# How the quasi-steady error of the Deal–Grove rate responds to a change of conditions

Dear colleague,

Take your dry oxide at a thickness of 200 nm, growing on silicon at 1100 °C under 1 atm of oxygen. The Deal–Grove rate treats the oxidant profile as steady although the oxide is thickening, so it misses the rate of the time-dependent diffusion problem by some fraction $\delta$. My question is this: if you change the pressure, the thickness, the interface reaction, the diffusivity, the temperature or the oxidant, one at a time, does $\delta$ rise or fall, and by how much? I derive $\delta$ first and then answer each case by reasoning and by calculation.

## Premises

The oxide is planar and rigid. In its rest frame I measure the depth $y$ from the outer surface, and the silicon begins at $y=x(t)$. One neutral oxidant dissolves in the oxide with concentration $C(y,t)$, diffuses with a constant coefficient $D$, and reacts at the interface with a first-order rate constant $k$. Forming a unit volume of oxide consumes $N_1$ oxidant molecules. Gas transfer is fast, so the surface stays at the equilibrium solubility $C^*$. Temperature and pressure are constant during each run. With $C_i=C(x,t)$ and $v=dx/dt$,

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2},\qquad C(0,t)=C^*,\qquad N_1v=kC_i,\qquad -D\left.\frac{\partial C}{\partial y}\right|_{x}=kC_i+C_iv. \tag{1}$$

The last condition says that the arriving flux feeds the reaction and also fills the new oxide with dissolved oxidant at the concentration $C_i$. Two pure numbers govern the problem,

$$e=\frac{C^*}{N_1},\qquad u=\frac{kx}{D}.$$

I assume $e\ll1$ and leave $u$ unrestricted. The letter $e$ stands for this ratio throughout, and the exponential function is written $\exp$.

The quasi-steady approximation drops $\partial C/\partial t$ and $C_iv$ from (1). What remains is a linear profile and the Deal–Grove rate,

$$C_0=C^*\left(1-\frac{ky/D}{1+u}\right),\qquad v_{\rm DG}=\frac{ek}{1+u}=\frac{B}{A+2x}, \tag{2}$$

with $A=2D/k$ and $B=2De$. I define the error by $v=v_{\rm DG}(1-\delta)$, with both rates taken at the same thickness. A positive $\delta$ means that the oxide grows more slowly than (2) predicts.

## The error

Consider the first moment of the dissolved oxidant, $M=\int_0^x yC\,dy$. Differentiate it, insert the diffusion equation, integrate by parts and use the boundary conditions:

$$\frac{dM}{dt}=xC_iv+\int_0^x y\frac{\partial C}{\partial t}\,dy=DC^*-D(1+u)C_i.$$

Solving for $C_i$ and putting it into $v=kC_i/N_1$ gives, without any expansion,

$$\delta=\frac{1}{DC^*}\frac{dM}{dt}. \tag{3}$$

The error is thus a rate of storage. Oxidant that stays dissolved is withheld from the reaction, and each stored molecule counts with a weight equal to its depth.

Once the profile follows the thickness, $dM/dt=v\,dM/dx$ is already of order $e$ through $v$. To first order I may therefore evaluate it with (2), for which

$$M_0=C^*x^2\,\frac{3+u}{6(1+u)},\qquad \frac{dM_0}{dx}=\frac{C^*D}{3k}\left[1+u-\frac{1}{(1+u)^2}\right].$$

Multiplying the derivative by $v_{\rm DG}/(DC^*)$ gives the result:

$$v=v_{\rm DG}\left[1-\delta_1+O(e^2)\right],\qquad \delta_1=\frac e3\,g(u),\qquad g(u)=1-\frac{1}{(1+u)^3}. \tag{4}$$

The two terms of $dM/dt$ divide it as

$$\delta_1=\frac{e\,u}{(1+u)^2}+\frac{e\,u^3}{3(1+u)^3}. \tag{5}$$

The first part fills the new oxide. The second raises the concentration in the existing oxide as the profile flattens. Both are positive, so Deal–Grove overestimates the rate. Their sum rises monotonically from $eu$ at small $u$ towards $e/3$ at large $u$.

The division of the error in (5) is plotted against $u$, with both parts and their sum in units of $e$, so that no other parameter enters. Filling the new oxide dominates at small $u$ and peaks at $u=1$, and the flattening of the profile overtakes it at $u$ = 3.79. At $u$ = 4, the value I adopt below for your oxide, the two parts are nearly equal and still changing, but their sum has almost reached its ceiling.

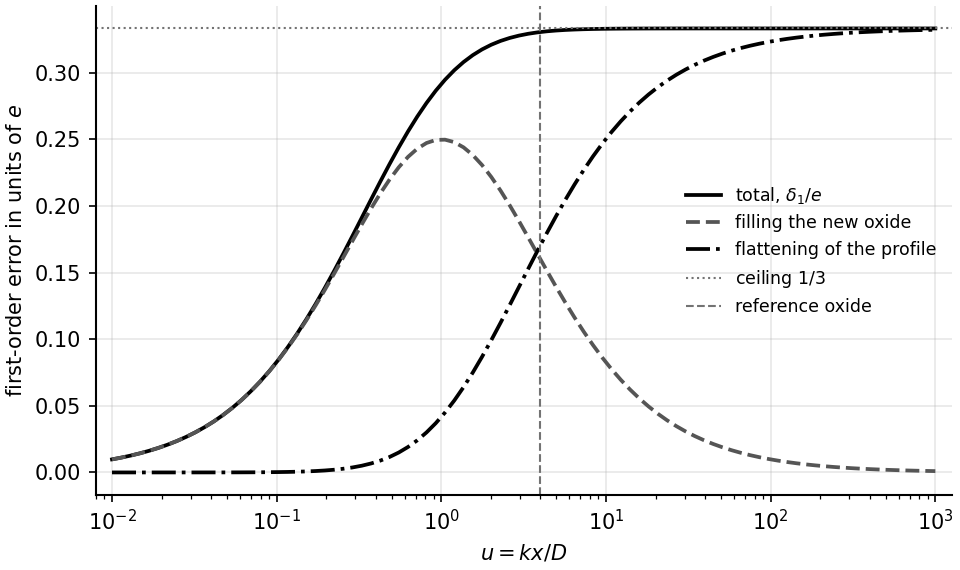

**The next order.** Put $\xi=ky/D$ and $C=C_0+eC^*c_1$, and let primes denote $\partial/\partial\xi$. At first order, (1) requires $c_1''=\xi/(1+u)^3$, with $c_1=0$ at the surface and $-c_1'=c_1+(1+u)^{-2}$ at $\xi=u$. Hence

$$c_1=\frac{\xi^3}{6(1+u)^3}-\frac{(6+6u+3u^2+u^3)\,\xi}{6(1+u)^4},\qquad \int_0^u\xi c_1\,d\xi=-\frac{u^3(15+15u+6u^2+u^3)}{45(1+u)^4}.$$

Using this addition to the moment in (3), together with the corrected speed (4), I find

$$\delta=\delta_1-e^2h(u)+O(e^3),\qquad h=\frac1{45}\left[7-\frac{7+42u+15u^2+5u^3}{(1+u)^6}\right].$$

Comparing the numerator term by term with the expansion of $7(1+u)^6$ shows that $0<h<7/45$. The second-order term is therefore less than a fraction $7e/(15g)$ of the first.

**Initial transients.** At leading order in $e$, a disturbance of the profile decays in modes $\sin(qy/x)$ with $q\cos q+u\sin q=0$. The lowest positive root $q_1$ lies between $\pi/2$ and $\pi$, and its decay time is $t_r=x^2/(Dq_1^2)$. During this time the oxide thickens by the fraction $eu/[(1+u)q_1^2]$, which is below $4e/\pi^2$. Equation (4) applies after these modes have died away.

**The delay.** Equation (3) can be written $dx/v_{\rm DG}=dt-dM/(DC^*)$. If the premises hold from zero thickness, where $M=0$, integration shows that the thickness $x$ is reached later than the Deal–Grove time $(x^2+Ax)/B$ by $M/(DC^*)$. At leading order this delay is

$$\Delta t=\frac{x^2}{D}\,\frac{3+u}{6(1+u)}. \tag{6}$$

The factor multiplying $x^2/D$ falls from $1/2$ to $1/6$ as $u$ increases.

## The reference case and the rule of response

For your oxide I assume these round model parameters: $C^*$ = 5 × 10¹⁶ cm⁻³, $N_1$ = 2 × 10²² cm⁻³, $D$ = 2 × 10⁻⁸ cm²/s and $k$ = 4 × 10⁻³ cm/s. All the numbers below are results of this model.

They give $e$ = 2.50 × 10⁻⁶, $u$ = 4 and $v_{\rm DG}$ = 0.0200 nm/s. Then $g$ = 0.992, and the error is $\delta_1$ = 8.27 × 10⁻⁷. The delay is 4.67 ms in a growth time of 6000 s, and the slowest transient decays with $t_r$ = 3.03 ms.

The logarithmic derivative of (4) is the rule from which I argue:

$$d\ln\delta_1=d\ln e+S(u)\,d\ln u,\qquad S=\frac{d\ln g}{d\ln u}=\frac{3}{(1+u)(3+3u+u^2)}. \tag{7}$$

A change of $e$ passes into the error in full. A change of $u$ passes with the same sign but is weakened by $S$, which falls monotonically from 1 to 0 and is 0.0194 in the reference case. If $u$ is multiplied by a finite factor $\lambda$ at fixed $e$, integrating (7) with a monotonic $S$ shows that

$$\frac{\delta_1(\lambda u)}{\delta_1(u)}\ \text{ lies between }\ \lambda^{S(u)}\ \text{ and }\ \lambda^{S(\lambda u)}. \tag{8}$$

## Six changes

### 1. Raise the pressure to 10 atm

*Reasoning.* I assume Henry's law, $C^*\propto p$, with $D$ and $k$ independent of the pressure $p$. The dissolved oxidant becomes ten times denser and the interface moves ten times faster. The rate of storage then goes as $p^2$ while the reaction flux goes as $p$, so their ratio, and with it the error, should rise tenfold. The delay should stay the same, because $M$ and $C^*$ rise together.

*Calculation.* With $u$ unchanged and $e$ = 2.50 × 10⁻⁵, equation (4) gives $\delta_1$ = 8.27 × 10⁻⁶. The growth rate falls short of strict proportionality to pressure by the difference of the two errors, a fraction 7.44 × 10⁻⁶. Equation (6) contains no $C^*$, so the delay remains 4.67 ms.

### 2. Change the thickness to 20 nm or to 2000 nm

*Reasoning.* A thinner oxide grows faster, which favours storage, but it stores its oxidant at smaller depths, where the weight in $M$ is lower. The second effect wins, since $u$ falls and $S$ is positive. For the thin oxide, (8) predicts that the error is multiplied by a factor between 0.322 and 0.956. For the thick oxide it must rise, but $g<1$ limits the rise to 0.81 %.

*Calculation.* The thin oxide has $u$ = 0.400 and $\delta_1$ = 5.30 × 10⁻⁷, which is 0.641 times the reference value. The part of (5) that fills new oxide now supplies 96 % of the error, against 48 % before. For the thick oxide the factor is 1.008. Solving (4) for half the reference error gives a thickness of 12.8 nm.

### 3. Slow the interface reaction by a factor of 4

*Reasoning.* A slower reaction raises $C_i$, so the oxide holds more oxidant at a given thickness. The delay measures the accumulated moment $M$ and should grow. The error measures the rate at which $M$ accumulates, and the interface now advances more slowly. Because $u$ falls, the error should fall, by a factor between 0.743 and 0.974 according to (8). The two measures should thus move in opposite directions.

*Calculation.* At $u$ = 1 the error is $\delta_1$ = 7.29 × 10⁻⁷, or 0.882 times the reference value. The growth rate is multiplied by 0.625, and the delay lengthens to 6.67 ms.

### 4. Multiply the diffusivity by 2

*Reasoning.* The diffusion time $x^2/D$ halves, but faster diffusion also speeds up the growth that the profile has to follow. The ratio of the diffusion time to the growth time $x/v_{\rm DG}$ is $eu/(1+u)$, from which $D$ cancels at large $u$. The error should therefore fall by much less than half. The bracket (8) puts the factor between 0.948 and 0.987.

*Calculation.* At $u$ = 2 the error is $\delta_1$ = 8.02 × 10⁻⁷, a fall of 2.9 %, while the growth rate rises by 67 %. The delay carries the factor $1/D$ directly and shortens to 2.78 ms.

### 5. Cool to 900 °C

*Reasoning.* I assume $D\propto\exp(-E_D/k_BT)$ and $k\propto\exp(-E_k/k_BT)$, where $T$ is the absolute temperature and $k_B$ is Boltzmann's constant. The assumed activation energies are $E_D$ = 1.2 eV and $E_k$ = 2.0 eV, and I hold $C^*$ and $N_1$ fixed. Cooling slows the reaction more than the diffusion, so $u$ falls and the error falls with it. Here $\lambda$ = 0.316, and (8) gives a factor between 0.833 and 0.978. The delay should grow, since the smaller $D$ and the smaller $u$ both lengthen it.

*Calculation.* At $u$ = 1.26 the error is $\delta_1$ = 7.61 × 10⁻⁷, or 0.921 times the reference value, although the growth rate drops by a factor of 8.08. The delay becomes 35.4 ms.

This sign rests on the fixed solubility. If instead $C^*\propto\exp(-H/k_BT)$, with an energy of solution $H$, then (7) gives

$$\frac{d\ln\delta_1}{dT}=\frac{H+S\,(E_k-E_D)}{k_BT^2}.$$

At the reference point the slope vanishes for $H$ = −15.5 meV. For any more negative $H$, a slight cooling increases the error.

### 6. Replace oxygen by steam

*Reasoning.* A water molecule brings one oxygen atom instead of two, so $N_1$ doubles. For a model steam oxidant at the reference temperature and pressure I assume $C^*$ = 3 × 10¹⁹ cm⁻³, $D$ = 10⁻⁹ cm²/s and $k$ = 1.5 × 10⁻⁴ cm/s. These multiply $e$ by 300. Since $u$ still exceeds 1, $g$ lies between $7/8$ and 1, and the error should rise by a factor between 265 and 302.

*Calculation.* With $e$ = 7.50 × 10⁻⁴ and $u$ = 3, the error is $\delta_1$ = 2.46 × 10⁻⁴, or 298 times the reference value. The delay grows to 100 ms; by (6) that growth comes from the new $D$ and $k$, and the solubility has no part in it.

## The responses side by side

| Case | $u$ | $\delta_1$ | $\delta_1$ relative to reference | $v_{\rm DG}$ relative to reference | $\Delta t$ (ms) |
|---|---|---|---|---|---|
| Reference | 4 | 8.27 × 10⁻⁷ | 1 | 1 | 4.67 |
| Pressure 10 atm | 4 | 8.27 × 10⁻⁶ | 10 | 10 | 4.67 |
| Thickness 20 nm | 0.400 | 5.30 × 10⁻⁷ | 0.641 | 3.57 | 0.0810 |
| Thickness 2000 nm | 40 | 8.33 × 10⁻⁷ | 1.008 | 0.122 | 350 |
| $k$ divided by 4 | 1 | 7.29 × 10⁻⁷ | 0.882 | 0.625 | 6.67 |
| $D$ multiplied by 2 | 2 | 8.02 × 10⁻⁷ | 0.971 | 1.67 | 2.78 |
| Temperature 900 °C | 1.26 | 7.61 × 10⁻⁷ | 0.921 | 0.124 | 35.4 |
| Model steam | 3 | 2.46 × 10⁻⁴ | 298 | 14.1 | 100 |

The bound $7e/(15g)$ on the relative size of the second-order term is largest for steam, where it is 3.6 × 10⁻⁴.

Whatever you do to $x$, $k$ or $D$, the first-order error stays below $e/3$, and your reference oxide already stands at 99.2 % of that ceiling. A larger rise has to come from the ratio of dissolved to consumed oxidant, $e$. To first order, an error of 1 % requires $e$ above 0.030, which at the same $N_1$ is a solubility 1.2 × 10⁴ times that of the reference case.

With best regards